# A desorbing layer with and without repulsion

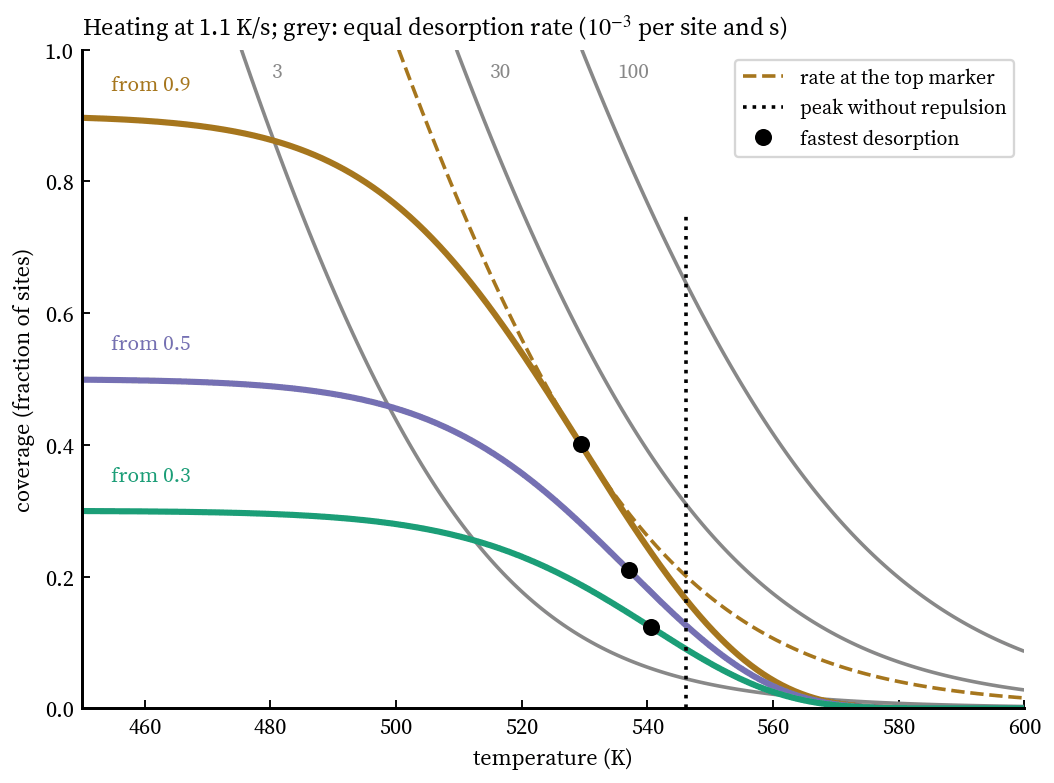

Follow the layer that starts at a coverage of 0.9. The reference is the textbook limit of first-order desorption without interactions, where every starting coverage peaks at the dotted line. Here, in a mean-field lattice-gas model, six neighbour sites each contribute 0.011 eV of repulsion when filled. The desorption barrier is therefore $E(\theta)=E_0-W\theta$, with coverage $\theta$, $E_0=1.47$ eV and $W=0.066$ eV. The prefactor is held constant.

**What carries over.** The layer moves down the olive curve, climbing from one line of equal rate to higher ones until it touches the dashed line. It then falls back to lower rates without reaching the line marked 30. That touching point is the desorption peak, and a layer without repulsion would find its peak by the same tangency. In both cases the steepness of the coverage curve, multiplied by the heating rate $\beta=1.1$ K/s, gives the desorption rate per site.

**What changes at the peak.** At the top marker $\theta\approx0.40$, so the barrier is about 1.444 eV. Suppose it were fixed at that value. Peak temperature scales almost linearly with barrier, so the peak would move from the dotted line to about $546\times1.444/1.47\approx536$ K. Find that temperature on the axis: the marker lies clearly to its left.

The rest of the shift comes from the barrier's recovery. Each departure leaves the remaining molecules with less repulsion and hence more tightly bound. With $k$ the desorption rate per adsorbed molecule, the peak condition becomes

$$\frac{k}{\beta}\left(1+\frac{W\theta}{k_BT}\right)=\frac{E(\theta)}{k_BT^2}.$$

The bracket is 1 without repulsion. At the marker, where $k_BT\approx0.0456$ eV, it is about 1.58. Losing coverage now slows desorption twice, through fewer molecules and through a higher barrier, so heating is overtaken sooner. The curve's slope confirms this: about $-0.015$ per K at the marker gives $k\approx0.04$ s⁻¹, whereas the layer without repulsion peaks only at 0.063 s⁻¹.

**What changes in the tail.** Without repulsion, $k$ depends on temperature alone, so two layers heated together keep their coverage ratio for good. The olive and green layers start at 3 to 1. Use the dotted line as a ruler and compare their heights there: the ratio has fallen below 2. The fuller layer has spent its journey at a lower barrier and lost a larger fraction of its molecules. As both layers empty, their barriers converge on $E_0$ and the ratio settles. The last molecules desorb by the textbook law, but how many are left still depends on the crowding they came through.

Run time: the calculation behind this took 0.43 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
